Onsager's lower bound on the electrostatic energy of charged hard spheres

1. Premises and statement

A classical system is called stable if its potential energy satisfies U ≥ −Nb for every particle number N and every allowed configuration, with a constant b that depends on neither. This section proves that charged hard spheres are stable, finds a value of b, and derives the resulting bounds on the free energy. SI units are used, and ∫[a, b] denotes an integral from a to b. There are three premises.

(P1) All space is filled by a linear, uniform medium of permittivity ε = εᵣε₀ > 0, the same inside and outside the particles. Potentials vanish at infinity. A vessel, if present, confines the particles and has no electrostatic effect.

(P2) There is a finite number N of particles. Particle i has its centre at the point xᵢ and carries a point charge qᵢ there. With rᵢⱼ = |xᵢ − xⱼ|, the potential energy is

U = Σᵢ<ⱼ qᵢqⱼ/(4πε rᵢⱼ),   (1)

so that U = 0 for particles infinitely far apart.

(P3) Particle i is a hard sphere of radius Rᵢ > 0. A configuration is allowed if

rᵢⱼ ≥ Rᵢ + Rⱼ for all i ≠ j.   (2)

The total charge may have any value. We shall prove that every allowed configuration obeys Onsager's inequality

U ≥ −Σᵢ qᵢ²/(8πεRᵢ).   (3)

An estimate made pair by pair does not give a result of this kind. Take N/2 charges +q and N/2 charges −q, all of diameter σ. Dropping the repulsions and giving each of the N²/4 unlike pairs its contact energy yields U ≥ −(N²/4) q²/(4πεσ), which is quadratic in N. To obtain a bound linear in N we keep attractions and repulsions together, by writing their sum as the integral of a square minus a constant.

2. The potential of a charged shell

We first need the mean of the inverse distance over a sphere. Let a point lie at distance r from the centre of a sphere of radius R, and let w be the cosine of the angle, seen from the centre, between that point and a point of the surface. The distance between the two points is s = (r² + R² − 2rRw)^(1/2). A uniform distribution on the surface is uniform in w, so the mean of 1/s is

A(r, R) = (1/2) ∫[−1, 1] dw/s.

For r > 0 we change to the variable s. Differentiating s² gives s ds = −rR dw, and s runs from r + R down to |r − R| as w runs from −1 to 1. Hence

A(r, R) = (1/(2rR)) ∫[|r − R|, r + R] ds = (r + R − |r − R|)/(2rR) = 1/max(r, R).   (4)

At r = 0 every surface point has s = R, and the last form holds there too. Equation (4) is Newton's shell theorem.

Now associate with particle i an auxiliary charge distribution: the charge qᵢ spread uniformly over the surface of its own hard sphere. By (4), the potential of this shell at a point x is

φᵢ(x) = qᵢ/(4πε max(|x − xᵢ|, Rᵢ)).   (5)

It is continuous everywhere, constant inside the sphere, and equal to the potential of the point charge outside. Write x = xᵢ + rn, with n a unit vector. The field Eᵢ = −∇φᵢ is then

Eᵢ = 0 for r < Rᵢ,   Eᵢ = qᵢ n/(4πεr²) for r > Rᵢ.   (6)

This field is bounded and falls off as r⁻² at large distance. The product of any two such fields is therefore bounded and falls off as r⁻⁴, so its integral over all space converges absolutely.

3. Mutual energies and self-energies of the shells

Define, for any i and j, equal or different,

Iᵢⱼ = ε ∫ Eᵢ·Eⱼ d³x.

We evaluate this in spherical coordinates centred on xᵢ, where d³x = r² dr dΩ. The factor r² of the volume element cancels the r⁻² in (6), and the radial component of Eⱼ is n·Eⱼ = −∂φⱼ/∂r. Thus

Iᵢⱼ = −(qᵢ/4π) ∫ dΩ ∫[Rᵢ, ∞] (∂φⱼ/∂r) dr.

Along each ray φⱼ is continuous, and it is smooth apart from at most two points at which the ray meets sphere j. The radial integral is therefore the difference of the end values. The value at infinity is zero, which leaves

Iᵢⱼ = qᵢ (1/4π) ∫ φⱼ(xᵢ + Rᵢn) dΩ.   (7)

In words, Iᵢⱼ is qᵢ times the mean of φⱼ over sphere i. There are two cases.

For j = i, the potential (5) has the constant value qᵢ/(4πεRᵢ) on the sphere, so

Iᵢᵢ = qᵢ²/(4πεRᵢ).   (8)

The self-energy of the shell, defined as (ε/2) ∫ |Eᵢ|² d³x, is half of this, qᵢ²/(8πεRᵢ).

For j ≠ i we use the hard cores. By the triangle inequality and (2), every point x of sphere i satisfies

|x − xⱼ| ≥ rᵢⱼ − Rᵢ ≥ Rⱼ.

On the whole of sphere i, therefore, φⱼ has its point-charge form qⱼ/(4πε|x − xⱼ|). Its mean over that sphere follows from a second use of (4), now with r = rᵢⱼ and R = Rᵢ. Since rᵢⱼ > Rᵢ, the mean of the inverse distance is 1/rᵢⱼ, and

Iᵢⱼ = qᵢqⱼ/(4πε rᵢⱼ) for i ≠ j.   (9)

Spreading the charges over the surfaces has left every pair energy in (1) unchanged. Spheres in contact are included, because (2) was used with its equality sign admitted.

4. Positivity of the field energy

Let E = Σᵢ Eᵢ be the total field of the shells, and let

W = (ε/2) ∫ |E|² d³x

be its energy. The integrand is a square and ε is positive, so W ≥ 0. Expanding the square of the finite sum gives

W = (1/2) Σᵢ Iᵢᵢ + Σᵢ<ⱼ Iᵢⱼ.

By (8) the first term is the sum of the self-energies, and by (9) the second is the energy U of the original point charges. For every allowed configuration we thus have the identity

U = W − Σᵢ qᵢ²/(8πεRᵢ).   (10)

All dependence on the positions is contained in W. Dropping this non-negative term proves (3).

The inequality is strict if at least one charge qᵢ differs from zero. Each other sphere touches sphere i in at most one point, so sphere i has a point that lies on no other sphere. Near that point the fields of the other shells are continuous, whereas by (6) the normal component of Eᵢ jumps by qᵢ/(4πεRᵢ²) across the surface. The total field cannot then tend to zero on both sides. It is non-zero in a region of finite volume, and W > 0.

If the particles belong to a finite number of species, let b be the largest of the values qᵢ²/(8πεRᵢ). Then (3) gives U ≥ −Nb, which is stability. The hard core is needed for this: for two opposite point charges without a core, (1) tends to −∞ as their separation tends to zero.

5. Within the sphere, the surface is the best place for the charge

The shells were a choice, and we can ask whether another spherically symmetric distribution within the particle's own sphere gives a better bound. Spread qᵢ over the ball of radius Rᵢ in any spherically symmetric way that has a finite self-energy. Such a distribution is a superposition of concentric shells of radii not exceeding Rᵢ. Equation (9) holds for each pair of shells belonging to different particles, and it is linear in each charge, so the pair energies are again those of (1). The argument of part 4 then gives U ≥ −Σᵢ Sᵢ, where Sᵢ is the self-energy of the new distribution.

Let Qᵢ(r) be the charge within distance r of the centre. By Gauss's law the radial field is Qᵢ(r)/(4πεr²), and Qᵢ(r) = qᵢ for r > Rᵢ. Hence

Sᵢ = (1/(8πε)) ∫[0, ∞] Qᵢ(r)² r⁻² dr = qᵢ²/(8πεRᵢ) + (1/(8πε)) ∫[0, Rᵢ] Qᵢ(r)² r⁻² dr.   (11)

The last term is non-negative, and it vanishes when all the charge lies on the surface. Among these distributions the surface shell therefore has the least self-energy and gives the highest lower bound. A uniformly charged ball, for example, has Qᵢ(r) = qᵢr³/Rᵢ³. The last integral in (11) is then qᵢ²/(5Rᵢ), and the bound is weaker than (3) by the factor 6/5.

6. Equal diameters: how close the bound can be approached

In the restricted primitive model all spheres have the same diameter σ and the charges are +q or −q. Define

u₀ = q²/(4πεσ),   (12)

the magnitude of the energy of two ions in contact. With Rᵢ = σ/2, each self-energy is q²/(4πεσ) = u₀. Equations (10) and (3) become

U/N = −u₀ + W/N > −u₀.   (13)

Let B be the smallest number for which U ≥ −NBu₀ holds for all N and all allowed configurations. Equation (13) shows that B ≤ 1. Each particular configuration shows in turn that B is at least its own value of −U/(Nu₀), so we can enclose B by examining configurations of low energy.

An unlike pair in contact has U = −u₀. A square of side σ with alternating charges has four unlike pairs at distance σ and two like pairs at √2 σ, so U = −(4 − √2)u₀. A cube of edge σ with alternating charges has twelve unlike pairs at σ, twelve like pairs at √2 σ and four unlike pairs at √3 σ, so U = −(12 − 12/√2 + 4/√3)u₀.

Next take two crystals in which unlike neighbours touch. In the rock-salt structure the ions occupy the points σ(l, m, n), with l, m, n integers, and have the signs (−1)^(l+m+n). In the CsCl structure the cations occupy a simple cubic lattice of edge d = 2σ/√3, and the anions occupy the cube centres. The shortest distances between like ions are √2 σ and d. Both exceed σ, so both structures satisfy (2).

Because (13) concerns finite systems, we build each crystal as a growing cubic block of identical groups of ions that have neither net charge nor dipole moment. The interaction of two such groups falls off at least as fast as the inverse fifth power of their distance, so the sum over groups converges absolutely. For rock salt the cube of eight ions is such a group. For the CsCl structure, start from the eight cations at d(l, m, n), with l, m, n equal to 0 or 1, and eight anions displaced from them by (d/2)(1, 1, 1). This set has the dipole moment −4qd(1, 1, 1). Moving two of its anions by −2d(1, 1, 1) cancels the moment, and the group, repeated with period 2d along each axis, still generates the same structure.

For crystals built from neutral groups without dipole moment, the limit of U/N is given by Ewald's summation formula, which uses the periodic potential whose mean over a cell is zero. In both structures a translation exchanges cations and anions, and so reverses the sign of this potential. In Ewald's periodic potential, with the ion's own Coulomb term removed, every ion therefore has the same energy. We write this energy as −Mu₀, which defines the Madelung constant M with respect to the nearest-neighbour distance σ. Each pair is shared between two ions, so

U/N → −(M/2)u₀.   (14)

With a cation at the origin, Ewald's formula reads

−M/σ = Σⱼ sⱼ erfc(ηrⱼ)/rⱼ + (4π/v) Σ′ C(G) exp(−G²/(4η²))/G² − 2η/√π.   (15)

The first sum runs over all other ions, with signs sⱼ = ±1 and distances rⱼ from the origin. The primed sum runs over the non-zero reciprocal lattice vectors G of a periodic cell of volume v, and C(G) is the sum of sⱼ cos(G·xⱼ) over the ions of one cell. The positive parameter η divides the work between the two sums and does not affect M.

For rock salt we take the cubic cell with v = 8σ³. Then G = (π/σ)(l, m, n), and C = 8 if all three integers are odd and zero otherwise. For the CsCl structure v = d³ and G = (2π/d)(l, m, n), and C = 2 if l + m + n is odd and zero otherwise. Evaluating (15), with η = 2/σ and η = 2/d respectively, gives M = 1.74756 for rock salt and M = 1.76267 for the CsCl structure.

The results follow, with the field energy of the shells obtained from (13).

Ion pair: U/(Nu₀) = −0.500, W/(Nu₀) = 0.500
Square of four ions: U/(Nu₀) = −0.646, W/(Nu₀) = 0.354
Cube of eight ions: U/(Nu₀) = −0.728, W/(Nu₀) = 0.272
Rock-salt crystal: U/(Nu₀) = −0.874, W/(Nu₀) = 0.126
CsCl-type crystal: U/(Nu₀) = −0.881, W/(Nu₀) = 0.119

Every entry has W > 0, as part 4 requires. The CsCl structure has the lowest energy of the five, and therefore

0.881 ≤ B ≤ 1.   (16)

No bound valid for all configurations can reduce Onsager's constant u₀ by more than 11.9 per cent.

The energies per ion of the pair, the square and the cube fall with increasing N but stay above the value −0.881u₀ of the CsCl-type crystal, which itself lies only 0.119u₀ above Onsager's bound. The plot shows U/(Nu₀) against N for neutral systems of ions of equal diameter σ, together with the pair-by-pair bound of part 1, which in these units is −N/4. That bound is exact for a single pair and meets Onsager's at N = 4, but beyond this it falls without limit, whereas Onsager's is the same for every N.

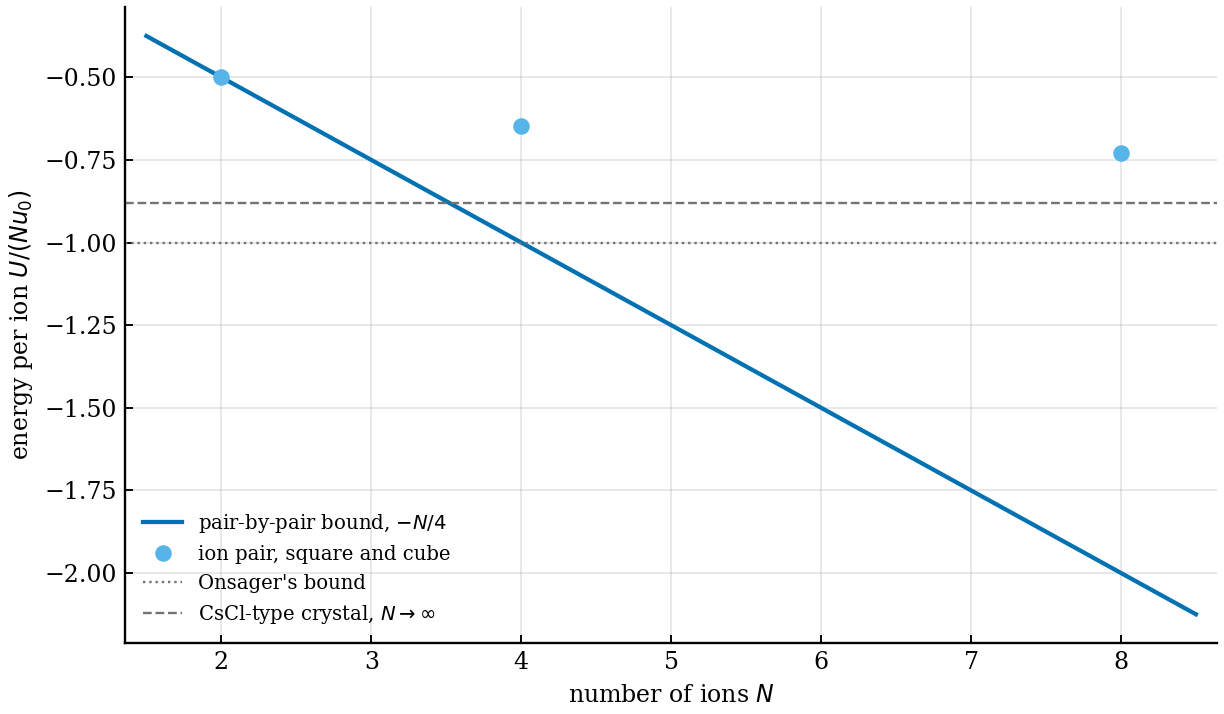

7. Consequences for the partition functions

We add a fourth premise.

(P4) The restricted primitive model obeys classical statistical mechanics at temperature T, with β = 1/(kT) and k Boltzmann's constant. The centres are confined to a region of volume V, in which the allowed configurations have non-zero measure.

Consider first the canonical ensemble with N/2 ions of each sign. Let the masses be m₊ and m₋, the thermal wavelengths Λ± = h/(2πm±kT)^(1/2) with h Planck's constant, and Λ = (Λ₊Λ₋)^(1/2). The partition function is

Z = [(N/2)!]⁻² Λ^(−3N) ∫ exp(−βU) d³x₁ … d³x_N,   (17)

where the integral covers the allowed configurations, and the free energy is F = −kT ln Z. Let Z₀ and F₀ be the same quantities with U replaced by zero, that is, for uncharged hard spheres. Write ⟨…⟩₀ for the configurational average in that system, which does not depend on β, and ⟨…⟩ for the average in the charged system. Then

ψ(β) = ln(Z/Z₀) = ln⟨exp(−βU)⟩₀,   F − F₀ = −ψ(β)/β.

For fixed N the energy is bounded on the allowed configurations, since no pair energy exceeds u₀ in magnitude. We may therefore differentiate under the integral sign:

ψ′(β) = −⟨U⟩,   ψ″(β) = ⟨U²⟩ − ⟨U⟩² ≥ 0.

So ψ is convex, and ψ(0) = 0. The slope of its chord from 0 to β lies between the slopes at the two ends, ψ′(0) ≤ ψ(β)/β ≤ ψ′(β). Changing signs gives

⟨U⟩ ≤ F − F₀ ≤ ⟨U⟩₀.   (18)

The left member exceeds −Nu₀, because (13) holds for each configuration in the average. For the right member, note that the uncharged spheres all have the same diameter, so their distribution is symmetric under every permutation of the centres. The mean ⟨1/rᵢⱼ⟩₀ is then the same for all pairs. Neutrality gives

Σᵢ<ⱼ qᵢqⱼ = (1/2)[(Σᵢ qᵢ)² − Σᵢ qᵢ²] = −Nq²/2,

and hence ⟨U⟩₀ = −(N/2)u₀σ⟨1/r₁₂⟩₀ < 0. Dividing (18) by N, we obtain

−u₀ < ⟨U⟩/N ≤ (F − F₀)/N < 0.   (19)

The outer members contain neither N, V nor T. Charging the spheres thus lowers the free energy by less than u₀ per ion, in a small system as in a large one. Any thermodynamic limit of ⟨U⟩/N or of (F − F₀)/N lies between −u₀ and 0.

A bound on F itself follows on estimating Z₀. Removing the restriction (2) enlarges the configuration integral to V^N. In addition n! ≥ nⁿ exp(−n), since nⁿ/n! is one term of the positive series for exp(n). With n = N/2 and the total number density ρ = N/V, these two facts give ln Z₀ ≤ N[1 − ln(ρΛ³/2)]. Combined with (19), this yields

F/N > kT[ln(ρΛ³/2) − 1] − u₀.   (20)

At fixed density and temperature the free energy per ion therefore cannot tend to −∞ as the system grows.

In the grand canonical ensemble the numbers N₊ and N₋ vary independently, and we use the fact that (13) does not require neutrality. Let z± = exp(βμ±)/Λ±³ be the activities belonging to the chemical potentials μ±. The configuration integral for N₊ + N₋ ions is at most [V exp(βu₀)]^(N₊ + N₋). In the grand partition function Ξ it is multiplied by z₊^(N₊) z₋^(N₋)/(N₊! N₋!), so the sums over N₊ and N₋ are bounded by two exponential series. The empty vessel contributes 1 and no term is negative. Therefore

0 ≤ (ln Ξ)/V ≤ (z₊ + z₋) exp(βu₀),   (21)

and the grand potential −kT ln Ξ is bounded in magnitude by a constant times the volume.

The inequality (3) rests on (P1) to (P3). Equation (13) requires in addition equal diameters and charges ±q. Equations (19) to (21) also require (P4), and (19) and (20) require equal numbers of cations and anions.

8. Numerical illustration: the restricted primitive model with parameters based on KCl

Represent K⁺ and Cl⁻ by spheres of equal diameter with charges ±q, where q is the elementary charge. The lattice constant of solid KCl, which has the rock-salt structure, is a = 6.29 Å at 300 K (compiled value, listed by Wikipedia). We assume that the diameter equals the nearest-neighbour distance of that solid, σ = a/2 = 3.145 Å. We also assume a background with εᵣ = 1 and a total ion density ρ = 2.5 × 10²² cm⁻³. The temperature is T = 1100 K, and the masses are 39.10 amu and 35.45 amu. The results below belong to the model with these assumed parameters.

Equation (12) gives

u₀ = 4.58 eV,   βu₀ = 48.3.

By (13), no configuration of any number of these ions has an energy below −4.58 eV per ion. For a neutral system this is −884 kJ per mole of KCl formula units. By (19), the mean Coulomb energy of the model and the electrostatic part of its free energy both lie between −48.3 kT and zero per ion.

The reduced density is ρσ³ = 0.778. This is below the values 1 and 3√3/4 of the rock-salt and CsCl structures at contact, so a large cubic vessel at this density has room for either crystal. By (14) their energies are −4.00 eV and −4.04 eV per ion. The rock-salt arrangement lies above the bound by its shell field energy, W/N = 0.578 eV, or 6.1 kT. No rearrangement of the ions, ordered or disordered, can lower the energy per ion by more than this amount below the rock-salt value.

Finally, the mean thermal wavelength is Λ = 0.0863 Å, and the first term on the right of (20) is −1.21 eV. Adding −u₀, we find that the Helmholtz free energy of the model satisfies

F/N > −5.79 eV

for every even N at this density and temperature.